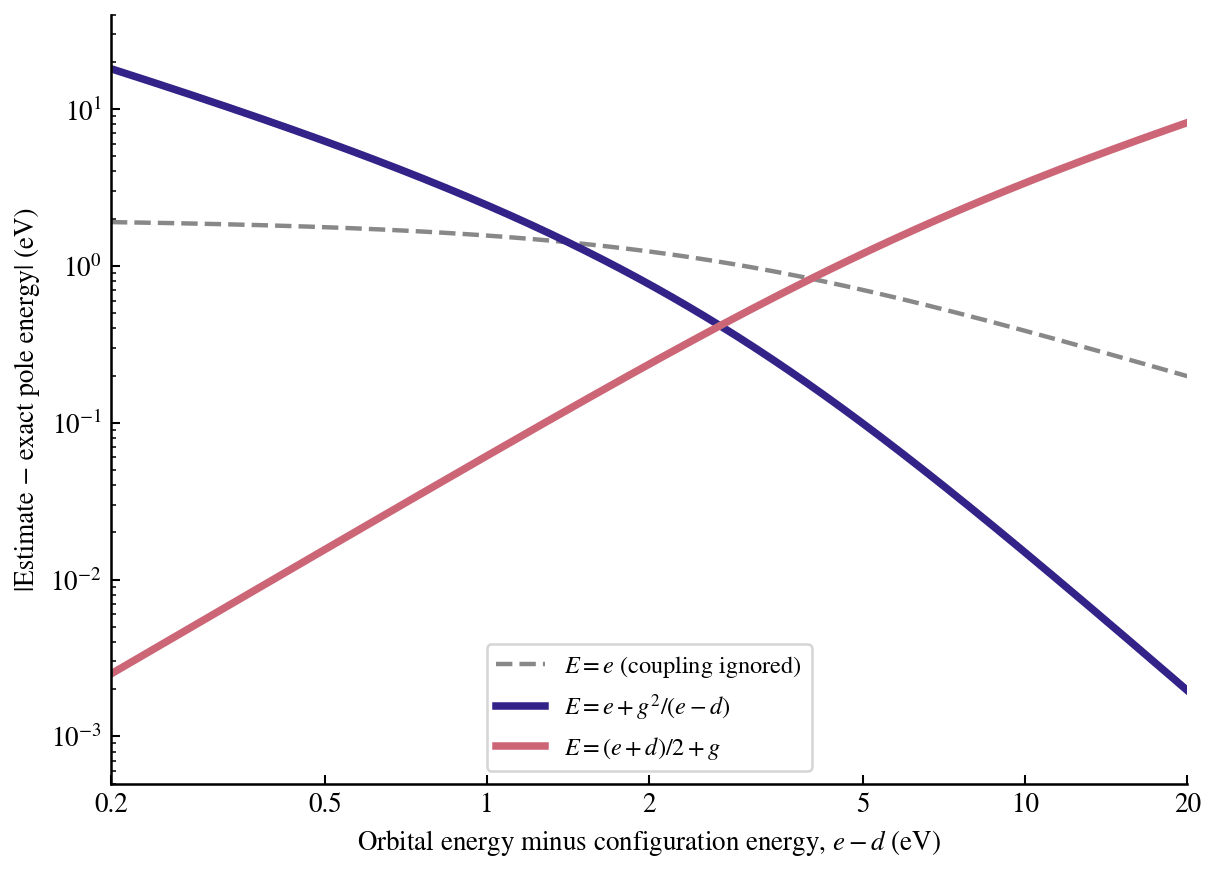

When an electron is removed from a molecule, the hole it leaves can mix with a configuration in which a second electron has also been excited. The smallest model of this has one orbital of energy $e$, one such configuration of lower energy $d$, and a coupling $g$ between them. The mixing pushes the upper of the two resulting levels, the pole that grows out of the orbital, above $e$:

$$E=\frac{e+d}{2}+\sqrt{\frac{(e-d)^2}{4}+g^2}.$$

With one configuration the root is easily evaluated. With hundreds, one would like to know which simpler formula can replace it, and when. The figure tests three candidates against the exact pole of this model, with $g=2$ eV throughout.

The two solid curves come from expanding the same root from opposite ends. If the separation $e-d$ is large, the coupling is a small disturbance, and the orbital energy is corrected by $g^2/(e-d)$. The first term left out is of size $g^4/(e-d)^3$, so doubling a large separation should cut the error about eightfold. Follow the dark blue curve from 10 to 20 eV to check this. If the separation is small, the two states mix almost equally, and the pole lies $g$ above their midpoint. Here the first omitted term is $(e-d)^2/(8g)$, and on the left of the figure the salmon curve climbs about fourfold for each doubling.

The vertical axis shows only the size of an error, but its sign can be recovered. At a separation of 2 eV, the dark blue curve reads about 0.8 eV and the salmon curve about 0.2 eV. The estimates themselves are $e+2$ eV and $e+1$ eV, which differ by 1 eV. The errors must therefore be added to account for the difference, so the exact pole lies between the estimates: perturbation theory puts it too high, the equal-mixing formula too low. The same holds at every separation drawn, since each expansion has a first omitted term of fixed sign and the full root never crosses either estimate.

This gives the crossing of the solid curves a second meaning. It marks where one should change formulas, and it is also where the two errors, each about 0.4 eV, cancel in the average. At that separation the plain mean of two mediocre estimates is exact.

The dashed curve, for which the coupling is ignored altogether, is nowhere the lowest of the three. Its use is as a standard that any correction ought to beat. To the left of its crossing with the dark blue curve, the perturbative correction does more harm than good: it overshoots by more than the shift it was meant to supply. This happens when $e-d$ is less than $g/\sqrt2$. The equal-mixing formula fails the same test on the other side, beyond $e-d=2g$, where it places the pole below $e$ although the mixing can only push it up.

These limits are multiples of $g$ because the model contains no other energy with which to compare the separation. The figure can therefore be reused for any coupling. For $g=0.5$ eV, divide both axes by four: the solid curves then cross at a quarter of the separation you read from the figure, with an error of about 0.1 eV each. A separation of 2 eV, where equal mixing was the better choice, now belongs to perturbation theory.

An energy gap alone thus does not say whether a configuration is "far away"; its ratio to the coupling does. In a molecule, where one orbital meets many configurations, the ratio can be large for most of them and small for a few. The few are then better treated by diagonalizing a matrix that contains them explicitly, while the distant ones may enter as perturbative corrections.